Dear colleague,

To turn a tracer diffusivity into a statement about vacancies you need the correlation factor $f$. For isolated vacancies in the diamond structure, $f=1/2$. I derive this value below, then its corrections for a finite vacancy lifetime, observation time, number of jumps and cell size, and finally give numbers for a model of silicon.

## Premises and dimensions

Take a diamond lattice with cube edge $a$. Each site has four neighbours at the distance $d=\sqrt3\,a/4$, and the unit vectors along its bonds obey $\mathbf e_i\cdot\mathbf e_j=-1/3$ for $i\ne j$. A vacancy exchanges with each neighbour at the rate $w$, without memory, so its total jump rate is $\Gamma=4w$. The tracer has the same exchange rate as a host atom and does not bind the vacancy.

Vacancies occupy a fraction $c$ of the sites. I work in the dilute limit $c\to0$: the tracer completes its exchanges with one vacancy, called an encounter, before the next arrives, and a new vacancy arrives along each bond with equal probability. To allow for recombination, vacancies are removed at a uniform rate $\kappa$ each, and new ones appear at random sites so that $c$ stays constant. Neither process moves or removes the tracer.

With $d$ as the unit of length and $1/\Gamma$ as the unit of time, the mean square displacement after a time $\tau$ has the form

$$\langle R^2\rangle=d^2\,\Phi(c,x,\varepsilon),\qquad x=\Gamma\tau,\qquad \varepsilon=\kappa/\Gamma .$$

The tracer jumps at the mean rate $c\Gamma$. The vacancy diffusivity $D_V$, the tracer diffusivity $D^*$ and the factor $f$ are defined by

$$D_V=\frac{\Gamma d^2}{6}=\frac{wa^2}{8},\qquad D^*=\lim_{\tau\to\infty}\frac{\langle R^2\rangle}{6\tau}=f\,c\,D_V. \tag{1}$$

In the dilute limit $f$ is therefore a function of the single variable $\varepsilon$. For $\kappa=0$ it is a pure number, independent of $a$, $w$ and temperature.

## The value one half

Let $t$ be the mean cosine between successive tracer jumps. After each jump the vacancy sits on the site the tracer has just left, whatever happened earlier. That bond is a threefold axis, so the mean of the next jump vector is $t$ times the last one. Jumps $k$ apart then have the mean cosine $t^k$, and after $n$ jumps

$$\frac{\langle R_n^2\rangle}{d^2}=n+2\sum_{k=1}^{n-1}(n-k)t^k=n\,\frac{1+t}{1-t}-\frac{2t(1-t^n)}{(1-t)^2}. \tag{2}$$

The coefficient of $n$ is

$$f=\frac{1+t}{1-t}. \tag{3}$$

To find $t$, put the tracer at the origin and the vacancy on neighbour 1, so that the last jump was along $-\mathbf e_1$. Let $P_j$ be the probability that this vacancy next exchanges with the tracer from neighbour $j$. By symmetry $P_2=P_3=P_4$. A jump along $\mathbf e_1$ has the cosine $-1$, the other three have $+1/3$, and new vacancies contribute zero on average. Hence $t=-(P_1-P_2)$.

A vacancy makes its next jump before being removed with the probability $s=1/(1+\varepsilon)$. Let $G_0$, $G_1$ and $G_2$ be its mean numbers of visits to its starting site (the start included), to a given first neighbour and to a given second neighbour of that site. Sorting the visits by the preceding step gives

$$G_0=1+sG_1,\qquad G_1=\frac s4\,(G_0+3G_2).$$

Walks that have passed through the origin visit all four neighbours equally often, so they cancel in the difference of visits to the starting site and to any one of the other three. The difference accumulated before the next exchange is thus $G_0-G_2$. Each such visit leads to an exchange with the probability $s/4$. Eliminating $G_1$ and $G_2$ gives

$$t=-\frac s4\,(G_0-G_2)=-\frac{1-(1-s^2)\,G_0(s)}{3s}. \tag{4}$$

Two steps bring a vacancy back with the probability $1/4$, or take it to each of twelve second neighbours with the probability $1/16$. Fourier transformation and summation over pairs of steps give

$$G_0(s)=\frac1{\pi^3}\int_{[0,\pi]^3}\frac{d^3q}{1-s^2\lambda},\qquad \lambda=\frac{1+\cos q_1\cos q_2+\cos q_2\cos q_3+\cos q_3\cos q_1}{4}. \tag{5}$$

Here $0\le\lambda\le1$. The value 1 is reached at the corners $(0,0,0)$ and $(\pi,\pi,\pi)$, where $\lambda\simeq1-q^2/4$ with $q$ the distance from the corner. The integral therefore converges at $s=1$, and $(1-s^2)G_0$ vanishes there. For vacancies that are not removed,

$$t=-\frac13,\qquad f=\frac{1-1/3}{1+1/3}=\frac12,\qquad D^*=\frac{c\,w\,a^2}{16}. \tag{6}$$

The value of $G_0(1)$ has dropped out, but it enters the corrections. For these I use the known hypergeometric form of the integral (5),

$$G_0(s)=\frac{4}{4-s^2}\left[{}_2F_1\!\left(\tfrac16,\tfrac13;1;\frac{27s^4}{(4-s^2)^3}\right)\right]^2, \tag{7}$$

which gives $g\equiv G_0(1)=$ 1.7929.

## Vacancy lifetime

**Long life, $\varepsilon\ll1$.** The leading change of $G_0$ comes from the two corners, each an octant in which the denominator is $2\varepsilon+q^2/4$:

$$G_0-g\simeq\frac1{\pi^2}\int_0^\infty\left(\frac{q^2}{2\varepsilon+q^2/4}-4\right)dq=-\frac{4\sqrt2}{\pi}\sqrt\varepsilon .$$

In (4) this root is multiplied by $1-s^2=2\varepsilon+O(\varepsilon^2)$, so

$$t=-\frac13+\frac{2g-1}{3}\,\varepsilon-\frac{8\sqrt2}{3\pi}\,\varepsilon^{3/2}+O(\varepsilon^2).$$

Since $df/dt=9/8$ at $t=-1/3$,

$$f=\frac12+A\varepsilon-\frac{3\sqrt2}{\pi}\,\varepsilon^{3/2}+O(\varepsilon^2),\qquad A=\frac38\,(2g-1), \tag{8}$$

with $A=$ 0.9697. In terms of the vacancy diffusion length $\ell=\sqrt{D_V/\kappa}=d/\sqrt{6\varepsilon}$, the leading correction is $Ad^2/(6\ell^2)$. It is of second order in $d/\ell$, although $G_0$ itself changes in first order.

**Short life, $\varepsilon\gg1$.** Let $m_n$ be the average of $\lambda^n$ over the cube, so that $m_0=1$, $m_1=1/4$ and $m_2=7/64$. Expanding (5) in powers of $s$ and inserting it in (4) gives

$$t=-\frac13\sum_{n=1}^\infty(m_{n-1}-m_n)\,s^{2n-1}=-\frac s4-\frac{3s^3}{64}-\dots$$

The first term is the immediate reversal of the last jump. With (3) and $s=1/(1+\varepsilon)$,

$$f=1-\frac1{2\varepsilon}+\frac{5}{8\varepsilon^2}+O(\varepsilon^{-3}). \tag{9}$$

**Crossover.** Because $0\le\lambda\le1$, no difference $m_{n-1}-m_n$ is negative. Hence $f$ rises monotonically from $1/2$ to 1 as $\varepsilon$ grows. The table compares the full result with the two expansions.

| $\varepsilon$ | $f$ from (3), (4), (7) | Expansion | Equation |
|---|---|---|---|
| 0.01 | 0.5085 | 0.5083 | (8) |
| 0.1 | 0.5632 | 0.5543 | (8) |
| 3 | 0.8810 | 0.9028 | (9) |
| 10 | 0.9555 | 0.9563 | (9) |

The midpoint $f=3/4$ lies at $\varepsilon_\times=$ 0.856, where $\ell/d=$ 0.441. To reach it, the vacancy diffusion length must be shorter than one bond. Conversely, $f$ is within 1 percent of $1/2$ once $\varepsilon$ is below 0.00572, that is, once $\ell$ exceeds 5.40 bond lengths.

The factor $f$ climbs from $1/2$ to 1 in a single smooth step when plotted against $\log\varepsilon$, with most of the rise between $\varepsilon=$ 0.1 and 10. The points are the tabulated values of the expansions (8) and (9). They lie on the full curve at $\varepsilon=$ 0.01 and 10, but begin to leave it towards the midpoint $\varepsilon_\times$, where you need the full result.

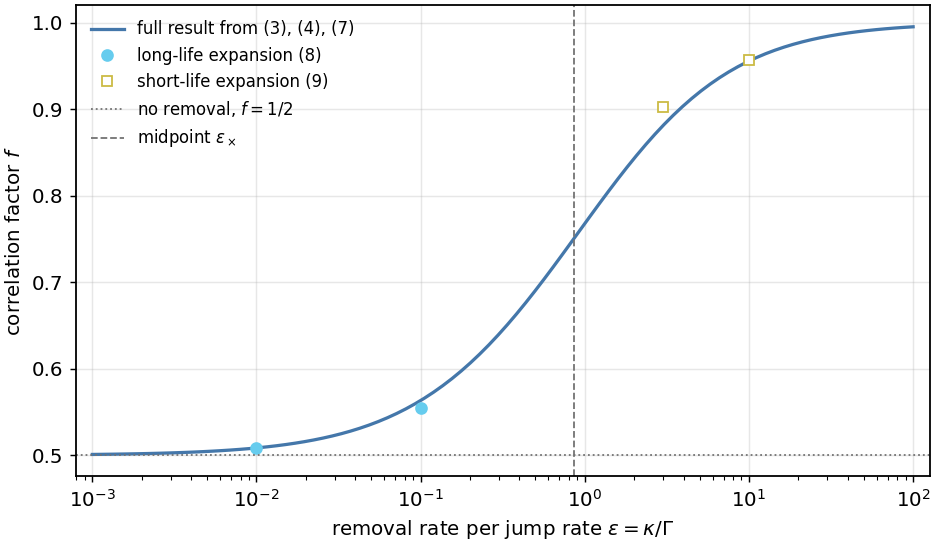

## Observation time

Now set $\kappa=0$ and keep $\tau$ finite. Let $C(u)\,du$ be the mean sum of the cosines between a given jump and the later jumps that follow it at a lag between $u$ and $u+du$. In the stationary state,

$$\langle R^2\rangle=c\Gamma d^2\left[\tau+2\int_0^\tau(\tau-u)\,C(u)\,du\right].$$

Under a Laplace transformation with the variable $p$, each waiting time of the vacancy contributes a factor $\Gamma/(\Gamma+p)$. This is $s$ with $\varepsilon$ replaced by $p/\Gamma$. The $k$-th later jump contributes $t^k$, so the transform of $C$ is $t/(1-t)$, and

$$\int_0^\infty e^{-p\tau}\langle R^2\rangle\,d\tau=\frac{c\Gamma d^2}{p^2}\,f(p/\Gamma). \tag{10}$$

The function that describes the lifetime thus describes the time dependence too. Inverting (9) and (8) term by term gives

$$\frac{\langle R^2\rangle}{c\,d^2}=x-\frac{x^2}{4}+\frac{5x^3}{48}-\dots\qquad(x\ll1), \tag{11}$$

$$\frac{\langle R^2\rangle}{c\,d^2}=\frac x2+A-\frac{3\sqrt2}{\pi^{3/2}\sqrt x}+\dots\qquad(x\gg1). \tag{12}$$

The straight asymptotes $x$ and $x/2+A$ cross where $A=x/2$, at $x=$ 1.94. The correlation therefore sets in after about two jump times of the vacancy, a time independent of $c$. At long times the relative excess of $\langle R^2\rangle/6\tau$ over $D^*$ is $A/(x/2)$.

A second crossover does depend on $c$. A vacancy next to the tracer exchanges with it again with the probability $G_1/G_0=1-1/g=$ 0.442. Summing the geometric series gives $g$ exchanges per encounter on average, so encounters begin at the rate $c\Gamma/g$. Since vacancies arrive independently, the fraction of tracers that have not jumped is $\exp(-cx/g)$ for $x\gg1$.

In the window $1\ll x\ll g/c$, the mean square displacement already grows with $f=1/2$, but it is carried by a small fraction $cx/g$ of the tracers. For $x\gg g/c$ a typical tracer has had many encounters.

## Number of jumps and cell size

If you follow a tracer for a fixed number of jumps, (2) with $t=-1/3$ gives the apparent factor

$$\frac{\langle R_n^2\rangle}{n\,d^2}=\frac12+\frac{3}{8n}\left[1-\left(-\frac13\right)^n\right]. \tag{13}$$

It is 1 for one jump and $2/3$ for two, and its relative excess over $1/2$ approaches $3/(4n)$. Do not apply (13) to a timed anneal by putting $n=c\Gamma\tau$. At fixed $n$ the constant offset in the mean square displacement is $3d^2/8$, whereas at fixed time (12) gives $Acd^2$, which vanishes with $c$.

Next, take one permanent vacancy in a periodic cell of $N$ sites that keeps the tetrahedral symmetry, and count displacements across the cell boundaries in full. Equation (4) still holds, while (5) becomes an average over $N/2$ wave vectors, one of which has $\lambda=1$. As $s\to1$, that term makes $(1-s^2)G_0$ tend to $2/N$. The mean cosine and the factor per jump (3) are therefore

$$t_N=-\frac13\left(1-\frac2N\right),\qquad f_N=\frac{N+1}{2N-1}=\frac12+\frac{3}{4N}+O(N^{-2}). \tag{14}$$

The vacancy occupies each of the $N-1$ sites other than the tracer's with equal probability, so in the cell the tracer jumps at the rate $\Gamma/(N-1)$ and $D^*=f_ND_V/(N-1)$. The primitive cell of two sites has $f_N=1$, and the cubic cell of eight sites has $3/5$. The relative excess of $f_N$ over $1/2$ is $3/(2N-1)$, which is below 1 percent for $N$ greater than 150.5.

## Temperature, and numbers for a model of silicon

Assume Arrhenius laws for the jump rate and the vacancy fraction,

$$w=\nu\,e^{-E_m/k_BT},\qquad c=c_0\,e^{-E_f/k_BT},$$

with $a$ and $\kappa$ independent of temperature. Then $\varepsilon$ is proportional to $e^{E_m/k_BT}$, and (1) gives the activation energy

$$Q=-\frac{d\ln D^*}{d(1/k_BT)}=E_f+(1-\eta)E_m,\qquad \eta=\frac{d\ln f}{d\ln\varepsilon}. \tag{15}$$

By (8) and (9), the leading term of $\eta$ is $A\varepsilon/f(0)$ for small $\varepsilon$ and $1/(2\varepsilon)$ for large $\varepsilon$. Both limits give $Q=E_f+E_m$, with prefactors that differ by a factor of two. At the midpoint $\varepsilon_\times$ between them, $\eta=$ 0.15.

For a silicon tracer in a model silicon crystal I take the following assumed parameters, so the results are those of the model:

- cube edge $a=$ 0.54 nm;
- attempt frequency $\nu=$ 10¹³ s⁻¹ and migration energy $E_m=$ 0.5 eV;
- prefactor $c_0=$ 100 and formation energy $E_f=$ 3.5 eV;
- removal rate $\kappa=$ 10⁶ s⁻¹.

The bond length is then 0.234 nm. Let your anneal last $\tau=$ 3600 s.

| Quantity | 1000 K | 1200 K | 1400 K |
|---|---|---|---|
| $c$ | 2.29 × 10⁻¹⁶ | 2.00 × 10⁻¹³ | 2.52 × 10⁻¹¹ |
| $\Gamma$ (s⁻¹) | 1.21 × 10¹¹ | 3.18 × 10¹¹ | 6.34 × 10¹¹ |
| $\varepsilon$ | 8.28 × 10⁻⁶ | 3.15 × 10⁻⁶ | 1.58 × 10⁻⁶ |
| $f-1/2$ | 7.99 × 10⁻⁶ | 3.04 × 10⁻⁶ | 1.53 × 10⁻⁶ |
| $D^*$ (cm²/s) | 1.26 × 10⁻²¹ | 2.89 × 10⁻¹⁸ | 7.27 × 10⁻¹⁶ |
| $\sqrt{2D^*\tau}$ (nm) | 0.0302 | 1.44 | 22.9 |
| Encounters $cx/g$, for $\kappa=0$ | 0.0557 | 128 | 3.20 × 10⁴ |

At 1000 K the finite-time correction $A/(x/2)$, evaluated for $\kappa=0$, is 4.5 × 10⁻¹⁵, yet no more than 5.4 percent of the tracers have jumped. This anneal lies in the window between the two time crossovers, and its root-mean-square displacement along one axis is less than a bond length.

The condition of one encounter per tracer, $cx/g=1$, and the lifetime crossover, $\varepsilon=\varepsilon_\times$, define the temperatures

$$T_1=\frac{E_f+E_m}{k_B\ln(4\nu c_0\tau/g)},\qquad T_\times=\frac{E_m}{k_B\ln(4\nu\varepsilon_\times/\kappa)}.$$

They are $T_1=$ 1066 K and $T_\times=$ 334 K, so the lifetime crossover lies below the range in which most tracers move. At $T_1$ the excess $f-1/2$ is 5.6 × 10⁻⁶, and the shift $\eta E_m$ of the activation energy is 5.6 × 10⁻⁶ eV. Heating lowers $\varepsilon$ and hence the excess. For any anneal of this duration above $T_1$, you can therefore extract the vacancy transport product of the model as $cD_V=2D^*$, with a relative error from the finite lifetime of at most about 1.1 × 10⁻⁵.

With best regards